\section*{Margin comments on the quantum-excited longitudinal emittance}

\paragraph{The result and the problem.}
Photon emission in the bends of a storage ring for steady-state microbunching sustains the longitudinal emittance
\begin{equation}
\varepsilon_z=\frac{55}{96\sqrt3}\,\frac{r_e\bar\lambda_e\gamma^5}{a_L}\oint\frac{\beta_z(s)}{|R(s)|^3}\,ds .
\label{eq:main}
\end{equation}
Here $r_e$ is the classical electron radius, $\bar\lambda_e=\hbar/(m_ec)$ the reduced Compton length, $\gamma$ the Lorentz factor, $R$ the bend radius, and $a_L$ the damping exponent of the oscillation amplitude per turn.

A planar model ring has one thin, linear laser modulator and 60 equal short bends of radius 1.5 m, all in one direction, with $\gamma=400$. Single-particle tracking to equilibrium gives the rms values below. They were made for this exercise and rounded as data are. The standard errors include rounding and are independent, since each value comes from its own set of particles.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Standard error\\
\hline
length $\sigma_w$ halfway round from the modulator & 28.5 nm & 0.2 nm\\
length $\sigma_m$ at the modulator & 90.5 nm & 0.6 nm\\
relative energy spread $\sigma_\delta$ & 0.0286\,\% & 0.0002\,\%
\end{tabular}
\end{center}

Wanted are three parameters: the phase slip per turn $\Phi$ (path difference per relative energy deviation), the modulator strength $h$, and $a_L$. The bends are the sole source of photons, particles do not interact, and damping and excitation within one turn are weak.

\paragraph{On the coordinate behind $\beta_z$.}
Let $z$ be positive ahead of the reference particle, $\delta$ the relative energy deviation and $D$ the horizontal dispersion. Primes mean $d/ds$. The longitudinal mode is described by $\delta$ and
\begin{equation}
Z=z+D'x-Dx' .
\end{equation}
This $Z$ and $\delta$ are canonically independent of the betatron coordinates $x-D\delta$ and $x'-D'\delta$. A photon changes $\delta$ at fixed $x$, $x'$ and $z$, so it leaves $Z$ unchanged even where the dispersion is not zero. The kick is therefore purely in $\delta$, and its weight in the longitudinal mode is $\beta_z$ alone. The tabulated lengths refer to $Z$. At the modulator $D=D'=0$, so there $Z=z$.

Away from the modulator $\delta$ is constant and $dZ=\delta\,d\varphi$, where
\begin{equation}
\frac{d\varphi}{ds}=\frac1{\gamma^2}-\frac{D}{R}
\end{equation}
in the ultrarelativistic limit. The accumulated slip $\varphi$ takes the place that path length has in a transverse drift.

\paragraph{On the number 55.}
The energy lost in a short path is a sum of a Poisson-distributed number of photon energies $u$. Its variance is the mean number times $\langle u^2\rangle$, not times the variance of $u$. With $u_c=3\hbar c\gamma^3/(2R)$ for $R>0$ and $\xi=u/u_c$, the normalized power spectrum of synchrotron radiation is
\begin{equation}
S(\xi)=\frac{9\sqrt3}{8\pi}\,\xi\int_\xi^\infty K_{5/3}(x)\,dx .
\end{equation}
If $P$ is the radiated power, the rate of $\sum u^2$ is $Pu_c\int_0^\infty\xi S\,d\xi$. Exchanging the order of integration gives
\begin{equation}
\int_0^\infty \xi S(\xi)\,d\xi=\frac{9\sqrt3}{8\pi}\int_0^\infty\frac{x^3}{3}K_{5/3}(x)\,dx=\frac{55}{24\sqrt3}.
\end{equation}
Now insert $P=\frac23r_em_ec^3\gamma^4/R^2$, divide by $c$ to pass from time to path, and divide by $(\gamma m_ec^2)^2$. The variance of the kicks in $\delta$ per unit path is
\begin{equation}
q_\delta(s)=\frac{55}{24\sqrt3}\,\frac{r_e\bar\lambda_e\gamma^5}{|R|^3}.
\label{eq:diff}
\end{equation}

\paragraph{On the step from 24 to 96.}
The action of the longitudinal mode is
\begin{equation}
J=\frac12\left(\gamma_zZ^2+2\alpha_zZ\delta+\beta_z\delta^2\right),\qquad \gamma_z=\frac{1+\alpha_z^2}{\beta_z},
\end{equation}
and $\varepsilon_z=\langle J\rangle$, so that $\langle Z^2\rangle=\varepsilon_z\beta_z$ and $\langle\delta^2\rangle=\varepsilon_z\gamma_z$. A kick $w$ of zero mean adds $\frac12\beta_z\langle w^2\rangle$ to $\langle J\rangle$, because the terms linear in $w$ average out. The mean energy loss is replaced by the modulator, and the dependence of that loss on $\delta$ belongs to the damping.

Amplitudes shrink by $e^{-a_L}$ per turn and $J$ by $e^{-2a_L}$. With $n$ counting turns and $a_L\ll1$,
\begin{equation}
\frac{d\varepsilon_z}{dn}=-2a_L\varepsilon_z+\frac12\oint\beta_zq_\delta\,ds .
\end{equation}
The stationary value carries a factor $\frac14$, one half from the action and one half from the squared amplitude. This turns the 24 of (\ref{eq:diff}) into the 96 of (\ref{eq:main}). If the damping exponent of the emittance, $2a_L$, is put in the denominator instead, the prefactor becomes $55/(48\sqrt3)$.

\paragraph{On $\beta_z$ inside the integral.}
Between passages of the modulator $\langle Z^2\rangle$ is a quadratic function of $\varphi$. Let its minimum lie at $\varphi_0$, where $Z$ and $\delta$ are uncorrelated. Then
\begin{equation}
\beta_z(\varphi)=\beta_w+\frac{(\varphi-\varphi_0)^2}{\beta_w},\qquad \beta_w=\frac{\sigma_w}{\sigma_\delta},\qquad \varepsilon_z=\sigma_w\sigma_\delta .
\end{equation}
Count $\varphi$ from $-\Phi/2$ just after the modulator to $\Phi/2$ just before it. The thin modulator changes $\delta$ but not $Z$, so $\beta_z$ is equal at both ends and $\varphi_0=0$. Hence $\sigma_w$ is measured at the minimum. With $\beta_m$ the value at the modulator, the ratio
\begin{equation}
\rho=\frac{\beta_m}{\beta_w}=\frac{\sigma_m^2}{\sigma_w^2}=1+\frac{\Phi^2}{4\beta_w^2}
\end{equation}
is 10.1 for these data, the tenfold variation of a strongly focusing ring.

Let the centres of successive bends differ in $\varphi$ by $\Phi/N$, with $N$ the number of bends and the first and last centres half a step from the ends. Within each bend $\beta_z$ is replaced by its value at the centre. The mean of $\varphi^2$ over the bends is then $\Phi^2(1-N^{-2})/12$, and the mean of $\beta_z$ is
\begin{equation}
\langle\beta_z\rangle=\beta_w\left[1+\kappa(\rho-1)\right],\qquad \kappa=\frac{1-N^{-2}}3 .
\label{eq:mean}
\end{equation}
The total bend angle is $2\pi$, so the integral in (\ref{eq:main}) equals $2\pi\langle\beta_z\rangle/R^2$.

From one passage of the modulator to the next, $\beta_z$ falls to its minimum $\beta_w$ halfway round and rises again symmetrically, while its mean over the bends lies a factor of 4.03 above that minimum. The curve shows $\beta_z$ against $\varphi/\Phi$ for the tabulated rms values, with the mean taken over 60 bends.

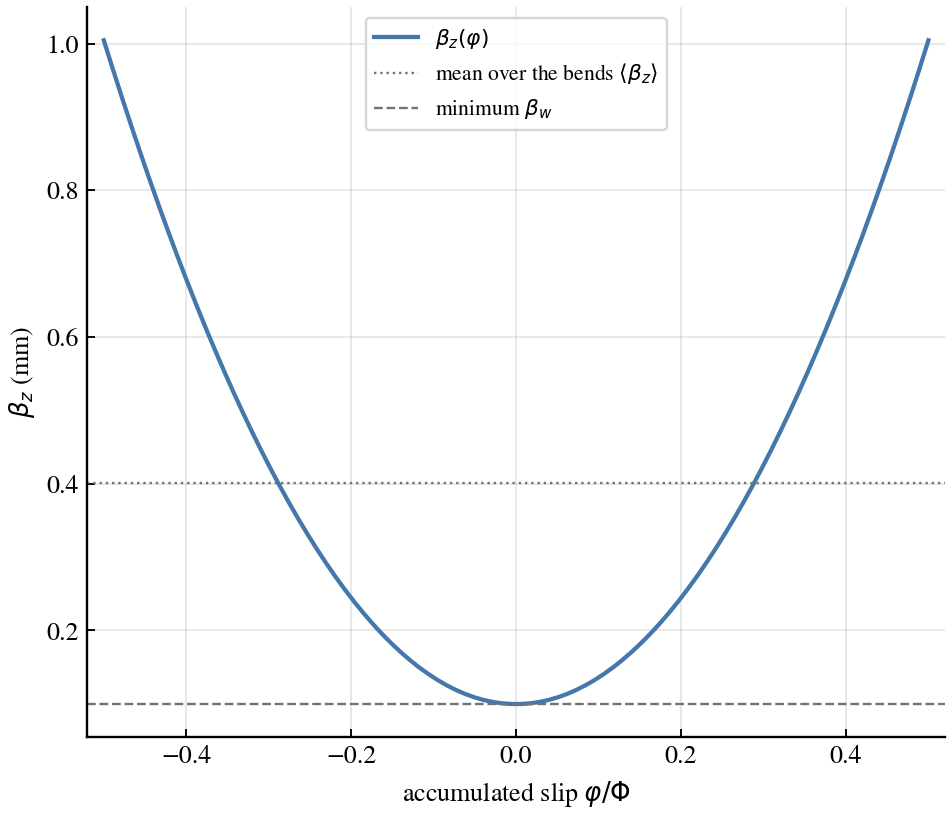

\paragraph{On the inversion.}
The expression for $\rho$ yields the slip directly:
\begin{equation}
\Phi=\frac{2\sqrt{\sigma_m^2-\sigma_w^2}}{\sigma_\delta}.
\label{eq:phi}
\end{equation}
Define the modulator by $\delta\to\delta-hZ$. It changes $\alpha_z$ by $h\beta_m$. Since $\alpha_z=-\varphi/\beta_w$, closure over one turn requires $h\beta_m=\Phi/\beta_w$, or
\begin{equation}
h=\frac{\Phi\sigma_\delta^2}{\sigma_m^2}=\frac{2\sigma_\delta\sqrt{\sigma_m^2-\sigma_w^2}}{\sigma_m^2}.
\label{eq:h}
\end{equation}
The sign of $\Phi$ is not contained in the data: reversing $\Phi$ and $h$ together leaves all three rms values unchanged. The positive pair is quoted here.

At the modulator $\alpha_z$ changes sign while $\beta_z$ stays the same, so $\gamma_z=1/\beta_w$ all around the ring. The place where $\sigma_\delta$ is taken therefore does not matter. Insert $\varepsilon_z=\beta_w\sigma_\delta^2$ and (\ref{eq:mean}) into (\ref{eq:main}):
\begin{equation}
a_L=\frac{55}{96\sqrt3}\,\frac{2\pi r_e\bar\lambda_e\gamma^5}{R^2}\,\frac{1+\kappa(\rho-1)}{\sigma_\delta^2}.
\label{eq:a}
\end{equation}
The lengths enter through their ratio, so a common scale error in $\sigma_w$ and $\sigma_m$ leaves $a_L$ unchanged.

The intermediate values are $\beta_w=0.0997$ mm and $\varepsilon_z=8.15$ pm. A calculation that took $\beta_z$ as constant around the ring would set the bracket in (\ref{eq:a}) to 1 and return a damping exponent too small by a factor of 4.03.

\paragraph{On the errors.}
Let $e_m$, $e_w$ and $e_\delta$ be the relative standard errors of $\sigma_m$, $\sigma_w$ and $\sigma_\delta$. To first order in the errors, the logarithm of each parameter shifts by a linear combination of the relative shifts of the data. Differentiating the logarithms of (\ref{eq:phi}), (\ref{eq:h}) and (\ref{eq:a}) gives these coefficients:

\begin{center}
\renewcommand{\arraystretch}{1.5}
\begin{tabular}{lccc}
 & $d\ln\sigma_m$ & $d\ln\sigma_w$ & $d\ln\sigma_\delta$\\
\hline
$d\ln\Phi$ & $\rho/(\rho-1)$ & $-1/(\rho-1)$ & $-1$\\
$d\ln h$ & $(2-\rho)/(\rho-1)$ & $-1/(\rho-1)$ & $1$\\
$d\ln a_L$ & $g$ & $-g$ & $-2$
\end{tabular}
\end{center}

\noindent with
\begin{equation}
g=\frac{2\kappa\rho}{1+\kappa(\rho-1)} .
\end{equation}
Here $\gamma$, $R$ and $N$ are taken as free of error. For independent data, with $T_{ik}$ the entries of the table, the relative covariances are
\begin{equation}
C_{ij}=\sum_kT_{ik}T_{jk}e_k^2,\qquad
\left(\frac{\Delta a_L}{a_L}\right)^2=g^2(e_m^2+e_w^2)+4e_\delta^2 .
\end{equation}
For these data $g=1.67$. The energy spread contributes 43\,\% of the variance of $a_L$, the largest of the three shares.

The errors of $\Phi$ and $h$ have a correlation coefficient of −0.981. The reason lies in their product,
\begin{equation}
h\Phi=4\left(1-\frac1\rho\right),\qquad
d\ln(h\Phi)=\frac{2}{\rho-1}\left(d\ln\sigma_m-d\ln\sigma_w\right).
\end{equation}
The energy spread cancels from the product, and a large $\rho$ suppresses the errors of the lengths. The data thus fix the product to 0.21\,\%, more closely than either factor. The errors of $\Phi$ and $a_L$ have a correlation coefficient of 0.867, which a prediction that uses both has to include.

\paragraph{The answer, with a check on the damping.}
The inferred parameters and their standard errors are

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard error\\
\hline
$\Phi$ & 0.601 mm & 0.006 mm\\
$h$ & 6.00 mm$^{-1}$ & 0.06 mm$^{-1}$\\
$a_L$ & 0.507 per million turns & 0.011 per million turns
\end{tabular}
\end{center}

A separate argument tests $a_L$. Suppose that the field in the bends is uniform and that the path length in them does not depend on $\delta$. The loss per turn $U$ then varies as the square of the energy $E$, so $dU/dE=2U_0/E_0$ at the reference energy $E_0$, where $U=U_0$. The determinant of the one-turn map of $(Z,\delta)$ is $1-2U_0/E_0$ to first order. Its two eigenvalues are complex conjugates, so each has the square root of this as its modulus, and
\begin{equation}
a_L=\frac{U_0}{E_0}=\frac{4\pi}{3}\,\frac{r_e\gamma^3}{R}.
\end{equation}
This gives 0.504 per million turns, which agrees with the value inferred from the three rms data within its standard error.